\section*{One node, one collision: an exact model of the scattering-angle quadrature}

A boron ion enters silicon and meets one target atom. A trajectory calculation needs the centre-of-mass scattering angle $\theta$ of this collision, and $\theta$ is an integral over the orbit. This guide replaces the integral by a sum of $n$ terms, finds a potential for which one term gives the exact angle, and then compares that model with a screened B--Si collision. Cover the text below each question and write down your prediction before you read on.

\subsection*{1. Premises and the angle integral}

The collision is classical, elastic and nonrelativistic. The target is free and at rest beforehand, and the force is central with potential $V(r)$, where $V\to0$ as $r\to\infty$. The projectile has mass $M_1$ and laboratory energy $E_0$; the target has mass $M_2$. The energy of relative motion is
\begin{equation}
E_r=\frac{M_2}{M_1+M_2}\,E_0 .
\end{equation}
Let $p>0$ be the impact parameter, $v$ the initial relative speed and $\varphi$ the polar angle measured from the point of closest approach. Conservation of angular momentum and energy gives
\begin{equation}
\dot\varphi=\frac{vp}{r^2},\qquad
\dot r^2=v^2\left[1-\frac{V(r)}{E_r}-\frac{p^2}{r^2}\right].
\end{equation}
The closest approach $R$ is the outermost zero of the bracket. Set
\begin{equation}
u=\frac{R}{r},\qquad s=\frac pR,\qquad
D(u)=1-\frac{V(R/u)}{E_r}-s^2u^2 .
\end{equation}
Then $D(1)=0$ and $D(0)=1$. We assume that $V$ is differentiable, that $D>0$ for $0\le u<1$, and that the zero at $u=1$ is simple.

\medskip\noindent\textbf{Predict.} The orbit is symmetric about its closest approach. How does $\theta$ follow from the polar angle swept on one half?

\medskip\noindent\textbf{Next step.} Dividing the two conservation laws gives $(du/d\varphi)^2=D(u)/s^2$. On the outgoing half $u$ falls from 1 to 0, so the swept angle is $s\int_0^1 du/\sqrt{D}$. Without deflection the two halves add up to $\pi$; the deflection is what is missing:
\begin{equation}
\theta=\pi-2s\int_0^1\frac{du}{\sqrt{D(u)}} .
\label{angle}
\end{equation}

\subsection*{2. Put the singularity into a weight}

The integrand in \eqref{angle} diverges at $u=1$ as an inverse square root. The function $1/\sqrt{1-u^2}$ diverges there in the same way. Factor it out:
\begin{equation}
\theta=\pi-2s\int_0^1\frac{g(u)}{\sqrt{1-u^2}}\,du,\qquad
g(u)=\sqrt{\frac{1-u^2}{D(u)}} .
\end{equation}

\medskip\noindent\textbf{Predict.} At $u=1$ the function $g$ has the form $0/0$. Is its limit finite?

\medskip\noindent\textbf{Next step.} Near $u=1$ the numerator is $2(1-u)$ to first order and the denominator is $-D'(1)(1-u)$. With $D'(1)=RV'(R)/E_r-2s^2$,
\begin{equation}
g(1)=\sqrt{\frac{2}{2s^2-RV'(R)/E_r}} .
\end{equation}
The zero is simple, so this limit is finite. At the other end, $g(0)=1$.

Now substitute $u=\cos t$. The weight cancels against $du=-\sin t\,dt$, and
\begin{equation}
\theta=\pi-2s\int_0^{\pi/2}g(\cos t)\,dt .
\end{equation}
Divide the interval into $n$ equal parts of width $\pi/(2n)$ and evaluate $g$ at their midpoints:
\begin{equation}
\theta_n=\pi\left[1-\frac{p}{nR}\sum_{j=1}^{n}g(u_j)\right],\qquad
u_j=\cos\frac{(2j-1)\pi}{4n}.
\label{rule}
\end{equation}
This is the Gauss--Chebyshev rule with $2n$ nodes on $[-1,1]$, applied to the even extension $g(|u|)$. The nodes come in pairs $\pm u_j$, so $n$ evaluations suffice. With the node average $\bar g_n=\frac1n\sum_j g(u_j)$ the rule reads $\theta_n=\pi(1-s\bar g_n)$.

\subsection*{3. The smallest model: one constant function}

\noindent\textbf{Predict.} For which potentials is $g$ the same at every $u$? Try $V=0$ first, then look for a potential that deflects.

\medskip\noindent\textbf{Next step.} Since $g(0)=1$, a constant $g$ must equal 1. This requires $D(u)=1-u^2$, hence $V(R/u)/E_r=(1-s^2)u^2$. In terms of $r$,
\begin{equation}
V(r)=\frac{C}{r^2},\qquad C=E_r(R^2-p^2),\qquad
R=\sqrt{p^2+\frac{C}{E_r}} .
\end{equation}
For $C=0$ there is no force, $R=p$ and $\theta_n=0$. For $C>0$ the ion is deflected, and $g$ is still 1. One node therefore gives
\begin{equation}
\theta_1=\pi\left(1-\frac pR\right)
=\pi\left(1-\frac{p}{\sqrt{p^2+C/E_r}}\right),
\label{square}
\end{equation}
and any other $n$ gives the same value.

To confirm this without a quadrature, solve the orbit. The equation $(du/d\varphi)^2=(1-u^2)/s^2$ with $u=1$ at $\varphi=0$ has the solution
\begin{equation}
\frac Rr=\cos\frac{\varphi}{s} .
\end{equation}
The ion reaches infinity at $\varphi=s\pi/2$. Twice this angle is $\pi s$, and $\theta=\pi-\pi s$ agrees with \eqref{square}. The rule is exact for the whole inverse-square family with $C\ge0$, of which free flight is the member $C=0$.

\subsection*{4. A model that can detect a misplaced node}

\noindent\textbf{Predict.} Suppose someone moved the single node from $u=1/\sqrt2$ to $u=1/2$. Would the inverse-square model reveal the mistake?

\medskip\noindent\textbf{Next step.} It would not, because $g=1$ at both places. The smallest useful extension adds one even term, $g(u)=1+\beta u^2$ with $\beta>0$. Solving the definition of $g$ for the potential gives
\begin{equation}
\frac{V(R/u)}{E_r}=1-s^2u^2-\frac{1-u^2}{(1+\beta u^2)^2} .
\end{equation}
For $s<1$ this is positive on $0<u\le1$, and it vanishes as $u\to0$. It is a potential constructed for one energy and one impact parameter. The average of $\cos^2t$ over the quarter period is $1/2$, so the exact angle is
\begin{equation}
\theta=\pi\left[1-s\left(1+\frac{\beta}{2}\right)\right].
\end{equation}
The single node has $u_1^2=1/2$ and reproduces it. The misplaced node would give $\beta/4$ in place of $\beta/2$.

Take the assumed model values $\beta=0.1$ and $s=0.8$. The exact angle and the one-node angle are both 28.80 degrees; the misplaced node gives 32.40 degrees.

\subsection*{5. How far does the exactness reach?}

Write $g$ as a cosine series with absolutely summable coefficients:
\begin{equation}
g(\cos t)=a_0+\sum_{k\ge1}a_k\cos(2kt) .
\end{equation}
The integral retains $a_0$, since each cosine averages to zero over $0<t<\pi/2$. What does the node average retain?

\medskip\noindent\textbf{Predict.} Which cosine is the first that the $n$ midpoints fail to average to zero?

\medskip\noindent\textbf{Next step.} For $k$ not a multiple of $2n$,
\begin{equation}
\sum_{j=1}^{n}\cos\frac{k(2j-1)\pi}{2n}
=\frac{\sin k\pi}{2\sin[k\pi/(2n)]}=0 .
\end{equation}
For $k=2n\ell$ with integer $\ell\ge1$ each term equals $(-1)^\ell$. Hence
\begin{equation}
\theta_n-\theta=-\pi s\sum_{\ell\ge1}(-1)^\ell a_{2n\ell}
=\pi s\,(a_{2n}-a_{4n}+\cdots) .
\label{error}
\end{equation}
An even polynomial in $u$ of degree $4n-2$ or less contains no cosine with $k\ge2n$, so the rule integrates it exactly. At degree $4n$ this ends: $u^{4n}$ contains $\cos(4nt)$ with coefficient $2^{1-4n}$, and the node average is too small by that amount.

The two models fit this statement. A constant has degree 0, and $1+\beta u^2$ has degree 2, the highest even degree that one node handles exactly. For $g=u^4$ taken as a bare test function, the true average is $3/8$ while one node gives $1/4$. The difference is $1/8=2^{1-4}$, as predicted.

\subsection*{6. The B--Si collision}

Now take a potential for which $g$ is no polynomial. The universal screened form is
\begin{equation}
V(r)=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0 r}\,\chi\!\left(\frac ra\right),\qquad
\chi(x)=\sum_{k=1}^{4}c_k e^{-d_kx},
\end{equation}
\begin{equation}
a=\frac{0.8854\,a_0}{Z_1^{0.23}+Z_2^{0.23}} ,
\end{equation}
where $a_0$ is the Bohr radius. The two numbers in $a$ and the eight coefficients below are assumed parameters of the model.

\begin{center}
\begin{tabular}{ccc}
$k$ & $c_k$ & $d_k$\\ \hline
1 & 0.1818 & 3.2\\
2 & 0.5099 & 0.9423\\
3 & 0.2802 & 0.4029\\
4 & 0.02817 & 0.2016
\end{tabular}
\end{center}

The inputs are $Z_1=5$, $Z_2=14$, $M_1=11$ amu, $M_2=28$ amu, $E_0=5$ keV and $p=0.3$ \AA. They give $E_r=3.59$ keV and $a=0.143$ \AA. Solving $D(1)=0$ numerically yields $R=0.3275$ \AA{} and $s=0.9160$.

For a fair comparison, give the inverse-square model the same closest approach at this energy and impact parameter. Its strength is then $C=E_r(R^2-p^2)=62.0$ eV\,\AA$^2$, and \eqref{square} gives 15.117 degrees.

\medskip\noindent\textbf{Predict.} The two potentials agree at $r=R$. Does the screened one deflect the ion more or less than the inverse-square one?

\medskip\noindent\textbf{Next step.} Subtract the two forms of $D$:
\begin{equation}
D(u)-(1-u^2)=(1-s^2)u^2-\frac{V(R/u)}{E_r}
=\frac{R^2V(R)-r^2V(r)}{E_r\,r^2} .
\end{equation}
So $g<1$ wherever $r^2V(r)<R^2V(R)$. At the single node of $n=1$ the distance is $r=\sqrt2\,R$, and the ratio $r^2V(r)/[R^2V(R)]$ is 0.862. It is below 1, so $g<1$ there. Since
\begin{equation}
\theta_n-\pi(1-s)=\pi s\,(1-\bar g_n) ,
\end{equation}
the one-node angle of the screened collision exceeds that of the model. The sign may surprise you, because the screened potential is the weaker one at $r=\sqrt2\,R$. But both orbits have the same $p$ and $R$. A weaker potential outside $R$ means a larger radial speed there, less polar angle swept, and so a larger $\theta$.

The sums in \eqref{rule} give the following angles.

\begin{center}
\begin{tabular}{ccc}
$n$ & $\theta_n$, inverse square (degrees) & $\theta_n$, screened (degrees)\\ \hline
1 & 15.1169 & 16.9175\\
2 & 15.1169 & 16.6024\\
4 & 15.1169 & 16.5379\\
8 & 15.1169 & 16.5343
\end{tabular}
\end{center}

Adaptive integration over $t$ gives 16.5345 degrees for the screened potential. In that reference the first 0.001 rad is assigned the endpoint value $g(1)$, which avoids the numerical form $0/0$.

$g(\cos t)$ is plotted against $t$ for the screened B--Si collision at $E_0=5$ keV and $p=0.3$ \AA, with the constant $g=1$ of the inverse-square model for comparison. At the single node, $t=\pi/4$, the screened curve lies at 0.9891, below its true average of 0.9914. One node therefore gives too large an angle for the screened potential, while for the inverse-square model every node returns the average.

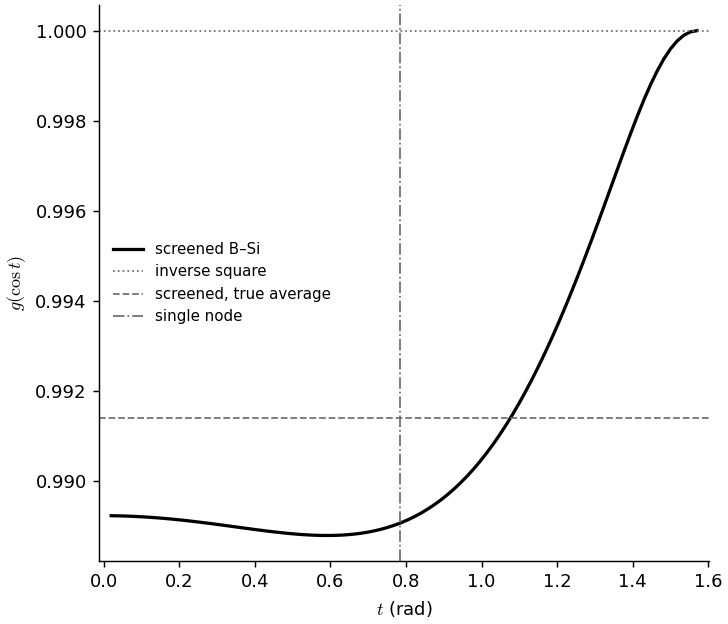

The inverse-square column cannot change with $n$. The screened column can, and \eqref{error} describes how. Near $u=0$ the potential enters $D$ through terms $u\,e^{-d_kR/(au)}$, whose derivatives of every order vanish as $u\to0^+$. The even extension of $g$ is therefore smooth at $u=0$. At $u=1$ the two simple zeros cancel, and $g$ is smooth there too. Thus $g(\cos t)$ is a smooth periodic function of $t$. Repeated integration by parts shows that its coefficients $a_k$ fall faster than any power of $1/k$, so $\theta_n-\theta$ falls faster than any power of $1/n$.

\subsection*{7. From the angle to the energy transfer}

In the centre-of-mass frame the target keeps its speed $V_c=M_1v/(M_1+M_2)$ and turns through $\theta$. Its laboratory speed after the collision is the length of the difference of two vectors of length $V_c$ at angle $\theta$, namely $2V_c\sin(\theta/2)$. The transferred energy is
\begin{equation}
T=\frac{4M_1M_2}{(M_1+M_2)^2}\,E_0\sin^2\frac{\theta}{2} .
\end{equation}
The inverse-square model gives $T=70.1$ eV and the screened potential with $n=8$ gives $T=83.7$ eV. The gap between these values is a difference between potentials; for the inverse-square potential itself the quadrature error is zero.

\subsection*{8. Test yourself}

\noindent\textbf{Question 1.} Remove the screening, so that $V(r)=E_r b/r$ with a length $b>0$. Find $g$, and predict whether its even extension is smooth at $u=0$.

\medskip\noindent\textbf{Answer.} The condition $D(1)=0$ gives $b/R=1-s^2$. Then $D=(1-u)(1+s^2u)$ and
\begin{equation}
g(u)=\sqrt{\frac{1+u}{1+s^2u}}=1+\frac{1-s^2}{2}\,u+\cdots .
\end{equation}
The linear term becomes $|u|$ in the even extension, which has a corner at $u=0$. The argument for fast convergence in Section 6 does not apply.

\medskip\noindent\textbf{Question 2.} Rutherford's formula for this potential is $\theta=2\arctan[b/(2p)]$. Use it to check the rule at $s=0.5$.

\medskip\noindent\textbf{Answer.} Here $b/(2p)=(1-s^2)/(2s)$, and the exact angle is 73.740 degrees. The rule gives 71.601 degrees for $n=1$ and 73.705 degrees for $n=8$.

\medskip\noindent\textbf{Question 3.} One node is exact for the inverse-square potential and inexact for the Coulomb potential. Which property of $g$ decides this?

\medskip\noindent\textbf{Answer.} By \eqref{error} the error is the alternating sum of the coefficients $a_{2n},a_{4n},\ldots$ of $g(\cos t)$. For the inverse-square potential $g=1$, and all of them vanish.